# Missed cells in retention profiling with trial-to-trial jitter

## Premises and notation

I profile a model DRAM array with one retention test and ask how many of the cells that fail later, at the target refresh interval, passed the test. My premises are these.

- Each cell has a fixed median retention time $m$. The expected number of cells per unit of median retention is $n(m)=C\,m^{a-1}$ for all $m>0$, with $C>0$ and $a>0$.
- In any one trial the cell retains its data for a time $T=m\,e^{sZ}$, where $Z$ is a standard normal deviate and $s>0$. So $s$ is the standard deviation of the natural logarithm of $T$ at fixed $m$.
- Deviates of different trials are independent of each other and of $m$. The test and the later operation share the same $m$ and $s$.
- A cell fails a trial of length $t$ if $T<t$.

The target interval is $t_0$ and the test lasts $r\,t_0$, where $r>0$ is the reach factor. I use the subscript $p$ for the profiling trial and $o$ for one later operating trial of length $t_0$. A *target failure* is a cell with $T_o<t_0$. A *missed* cell is a target failure that passed the test, $T_p\ge r\,t_0$. The missed fraction $M$ is the expected number of missed cells divided by the expected number of target failures.

With the log median $x=\ln(m/t_0)$ the density of cells becomes

$$n(m)\,dm=C\,t_0^{\,a}\,e^{ax}\,dx .$$

I write $\varphi$ for the standard normal density and $\Phi$ for its cumulative distribution, so that $\Phi(z)=\tfrac12\,\mathrm{erfc}(-z/\sqrt2)$.

To test the algebra away from special values I carry one check point with assumed parameters $a=$ 2, $s=$ 0.3 and $r=$ 1.2.

## Problem 1. How many cells fail one trial?

**Task.** Find the expected number $F(q)$ of cells that fail a single trial of length $q\,t_0$.

**Solution.** The expected number of cells with log median in $dx$ and trial deviate in $dz$ is $C t_0^a e^{ax}\varphi(z)\,dx\,dz$. Failure means $x+sz<\ln q$. I integrate over $x$ first, at fixed $z$:

$$\int_{-\infty}^{\ln q-sz}e^{ax}\,dx=\frac{q^a e^{-asz}}{a}.$$

The average over $z$ uses the normal moment $\int e^{-asz}\varphi(z)\,dz=e^{a^2s^2/2}$. Hence

$$F(q)=\frac{C t_0^{\,a}}{a}\,q^a\,e^{a^2s^2/2}.$$

The integral of $n(m)$ over all $m$ diverges, but the number of failures is finite, and this number is what I need. Two consequences follow. Jitter multiplies the expected failure count by $e^{a^2s^2/2}$, which is 1.197 at the check point. And the count keeps its power law in the trial length, $F(r)=r^aF(1)$.

## Problem 2. What does a target failure look like?

**Task.** Given that a cell fails the operating trial at $t_0$, find the distribution of its log median $x$.

**Solution.** The joint weight of $x$ and the operating deviate $z$ is $e^{ax}\varphi(z)$ on the region $x+sz<0$. I replace $x$ by the depth of the failure,

$$y=-(x+sz)=-\ln(T_o/t_0)>0 .$$

At fixed $z$ the Jacobian has magnitude 1, and $x=-y-sz$ gives

$$e^{ax}\varphi(z)=e^{-ay}\;e^{-asz}\varphi(z).$$

The weight factorises, and the region $y>0$ puts no condition on $z$. So $y$ and $z$ are independent among target failures. The depth $y$ is exponential with rate $a$. For $z$ I complete the square:

$$e^{-asz}\varphi(z)=e^{a^2s^2/2}\,\varphi(z+as),$$

so $z$ is normal with mean $-as$ and variance 1. Writing $z=-as-G$ with a standard normal $G$, I get

$$x=as^2+sG-y .$$

The selection thus leaves a mean and a variance

$$\langle x\rangle=as^2-\frac1a,\qquad \mathrm{Var}(x)=s^2+\frac1{a^2}.$$

At the check point the mean is −0.320 and the variance is 0.340.

The shift $as^2$ comes from the slope of the population. There are more cells at larger log median, so a failure at $t_0$ is more often a cell with an unfavourable deviate than one with a favourable deviate.

## Problem 3. When does such a cell slip through the test?

**Task.** Turn the condition $T_p\ge r\,t_0$ into a condition on the depth $y$, and find its probability at fixed deviates.

**Solution.** The profiling deviate $Z_p$ is independent of $m$ and of the operating deviate. Conditioning on a target failure therefore leaves it standard normal and independent of $y$ and $G$. The log retention in the test is

$$\ln\frac{T_p}{t_0}=x+sZ_p=as^2-y+s\,(G+Z_p).$$

The sum $G+Z_p$ is normal with variance 2, so I write it as $\sqrt2\,H$ with a standard normal $H$ that is independent of $y$. The cell is missed if

$$y\le \mu+s\sqrt2\,H,\qquad \mu=as^2-\ln r .$$

At fixed $H$ the exponential law of $y$ gives the probability

$$P(\text{missed}\mid H)=
\begin{cases}
1-e^{-a(\mu+s\sqrt2 H)}, & \mu+s\sqrt2\,H>0,\\
0, & \text{otherwise.}
\end{cases}$$

The two trials enter through the difference of their jitters, whose standard deviation is $s\sqrt2$. That is the source of the $\sqrt2$ in the final result.

## Problem 4. The missed fraction for any reach

**Task.** Average the last expression over $H$ and obtain $M$ in closed form.

**Solution.** I set

$$h=\frac{\mu}{s\sqrt2},\qquad c=as\sqrt2 .$$

The positive branch is $H>-h$, and $a\mu=ch$. Thus

$$M=\int_{-h}^{\infty}\varphi(H)\,dH-e^{-a\mu}\int_{-h}^{\infty}e^{-cH}\varphi(H)\,dH .$$

The first integral is $\Phi(h)$. In the second I complete the square, $e^{-cH}\varphi(H)=e^{c^2/2}\varphi(H+c)$, and find

$$\int_{-h}^{\infty}e^{-cH}\varphi(H)\,dH=e^{c^2/2}\,\Phi(h-c).$$

The prefactor simplifies because $c^2/2=a^2s^2$:

$$e^{-a\mu+c^2/2}=e^{-a^2s^2+a\ln r+a^2s^2}=r^a .$$

The argument of the second term is

$$h-c=\frac{as^2-\ln r-2as^2}{s\sqrt2}=-\frac{as^2+\ln r}{s\sqrt2}.$$

Therefore

$$\boxed{M(r)=\Phi\!\left(\frac{as^2-\ln r}{s\sqrt2}\right)-r^a\,\Phi\!\left(-\frac{as^2+\ln r}{s\sqrt2}\right)}$$

The constants $C$ and $t_0$ have cancelled. What remains depends on the population slope $a$, the jitter $s$ and the reach $r$.

I check the formula against the definition, without the change of variables. A cell with log median $x$ fails the operating trial with probability $\Phi(-x/s)$ and passes the test with probability $\Phi((x-\ln r)/s)$. The definition is then

$$M=\frac{\displaystyle\int_{-\infty}^{\infty}e^{ax}\,\Phi\!\left(-\frac xs\right)\Phi\!\left(\frac{x-\ln r}{s}\right)dx}{\displaystyle e^{a^2s^2/2}/a}.$$

At the check point numerical integration gives 0.214781, and the boxed formula gives 0.214781.

## Problem 5. What does reach buy, and what does it cost?

**Task.** Find how $M$ changes with $\ln r$. Then find the expected number of cells that fail the test but pass the operating trial, in units of the expected number of target failures.

**Solution.** For the first part I differentiate the boxed formula. Since $\partial h/\partial\ln r=-1/(s\sqrt2)$ and $c$ does not depend on $r$,

$$\frac{dM}{d\ln r}=-\frac{\varphi(h)}{s\sqrt2}+\frac{r^a\varphi(h-c)}{s\sqrt2}-a\,r^a\,\Phi(h-c).$$

The first two terms cancel. Indeed $\varphi(h-c)=\varphi(h)\,e^{hc-c^2/2}$, and $hc-c^2/2=a\mu-a^2s^2=-a\ln r$, so $r^a\varphi(h-c)=\varphi(h)$. This leaves

$$\frac{dM}{d\ln r}=-a\,r^a\,\Phi\!\left(-\frac{as^2+\ln r}{s\sqrt2}\right)<0 .$$

A longer test lowers the missed fraction at every $r$. Since $0\le M\le\Phi(h)$ and $h\to-\infty$ as $r\to\infty$, the missed fraction tends to zero for long tests.

For the second part I count cells. Let $B$ be the expected number that fail both trials. The missed cells number $F(1)-B=M\,F(1)$. The cells flagged by the test number $F(r)=r^aF(1)$ by Problem 1, and those among them that pass the operating trial number $r^aF(1)-B$. I call these false flags with respect to that one operating trial. Eliminating $B$ gives

$$\frac{\text{false flags}}{\text{target failures}}=M(r)+r^a-1 .$$

At the check point this ratio is 0.6548, against a missed fraction of 0.2148.

The curves of missed cells and false flags cross at $r=1$, where the test is as long as the operating trial. Both are expected numbers per target failure, plotted against the reach factor with the slope and jitter held at the check-point values $a=$ 2 and $s=$ 0.3. Beyond the crossing the false flags rise faster than the missed fraction falls.

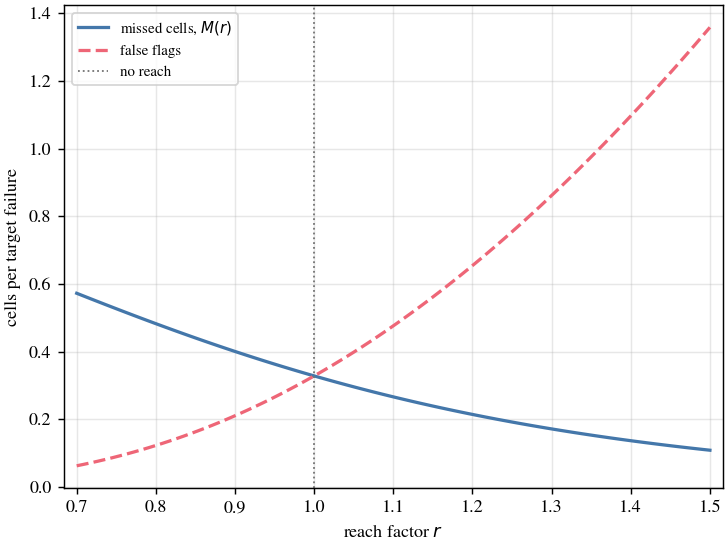

## Problem 6. The test without reach

**Task.** Specialise to $r=1$, and bracket the result by elementary expressions.

**Solution.** With $\ln r=0$ and $r^a=1$ the two arguments are opposite:

$$M(1)=\Phi\!\left(\frac{as}{\sqrt2}\right)-\Phi\!\left(-\frac{as}{\sqrt2}\right).$$

Because $\Phi(z)-\Phi(-z)=\mathrm{erf}(z/\sqrt2)$, this is

$$M(1)=\mathrm{erf}\!\left(\frac{as}{2}\right).$$

The slope and the jitter now enter through their product alone. From $1-u^2<e^{-u^2}<1$ for $u>0$, integrated from 0 to $as/2$ and multiplied by $2/\sqrt\pi$, I get

$$\frac{as}{\sqrt\pi}\left(1-\frac{a^2s^2}{12}\right)<M(1)<\frac{as}{\sqrt\pi}.$$

So for small $as$ the missed fraction is linear in the jitter. It vanishes as $s\to0$, where both trials return the median.

The results of Problem 5 also simplify. The false flags per target failure equal $M(1)$, since both trials have the same length and are exchangeable. The local effect of reach is

$$\left.\frac{dM}{d\ln r}\right|_{r=1}=-a\,\Phi\!\left(-\frac{as}{\sqrt2}\right)=-\frac a2\,\bigl[1-M(1)\bigr].$$

## Problem 7. Where are the missed cells?

**Task.** For $r=1$, find the mean log median of the missed cells and its sign.

**Solution.** The weight of a missed cell is $e^{ax}E(x)$ with $E(x)=\Phi(-x/s)\,\Phi(x/s)$, an even function. Its integral follows from Problems 4 and 6:

$$W(a)=\int_{-\infty}^{\infty}e^{ax}E(x)\,dx=\frac{e^{a^2s^2/2}}{a}\,\mathrm{erf}\!\left(\frac{as}{2}\right).$$

Differentiation with respect to $a$ at fixed $s$ brings down a factor $x$, so the mean is the logarithmic derivative of $W$:

$$\langle x\rangle_{\text{missed}}=\frac{d\ln W}{da}=as^2-\frac1a+\frac{s\,e^{-a^2s^2/4}}{\sqrt\pi\;\mathrm{erf}(as/2)} .$$

The sign follows from the symmetry of $E$. Folding the integral onto $x>0$ gives

$$\int_{-\infty}^{\infty}x\,e^{ax}E(x)\,dx=2\int_0^\infty x\,\sinh(ax)\,E(x)\,dx>0 .$$

The geometric-mean median retention of the missed cells therefore lies above the target interval. The first two terms of $\langle x\rangle_{\text{missed}}$ are the mean over all target failures from Problem 2, and the third, positive term is the displacement of the missed cells from that mean.

## Problem 8. No reach, with the jitter given

**Task.** Evaluate the missed fraction for $r=$ 1 and $s=$ 0.1.

**Solution.** The reach and the jitter do not fix the population slope, so I take an assumed $a=$ 3. The numbers below belong to this model array.

The two terms of the boxed formula are

- $\Phi(as/\sqrt2)=$ 0.5840,
- $\Phi(-as/\sqrt2)=$ 0.4160.

Their difference is the missed fraction,

$M(1)=\mathrm{erf}(as/2)=$ 0.1680.

The bounds of Problem 6 enclose it between 0.167987 and 0.169257; to the same number of figures the value is 0.167996. Direct integration of the definition over the log median gives 0.167996.

For an assumed expectation of 1000 target failures, the test misses 168 on average. By exchangeability it also flags the same expected number of cells that pass the operating trial.

The missed cells have a mean log median of 0.0250, so their geometric-mean median retention is 1.025 times the target interval. For all target failures the corresponding factor is 0.738. The misses are thus concentrated closer to the target interval than the failures as a whole, as measured by these two means.

The local effect of reach is $dM/d\ln r=$ −1.25 at $r=1$.

Since $a$ is assumed, I also tabulate the result for other assumed slopes at the same jitter:

| Slope $a$ | Missed fraction $\mathrm{erf}(as/2)$ | Upper bound $as/\sqrt\pi$ |
|---|---|---|
| 1 | 0.05637 | 0.05642 |
| 2 | 0.1125 | 0.1128 |
| 4 | 0.2227 | 0.2257 |

For the no-reach test at the given jitter the answer is therefore $M=\mathrm{erf}(as/2)$, which is 16.8 % of the target failures at the assumed slope $a=$ 3.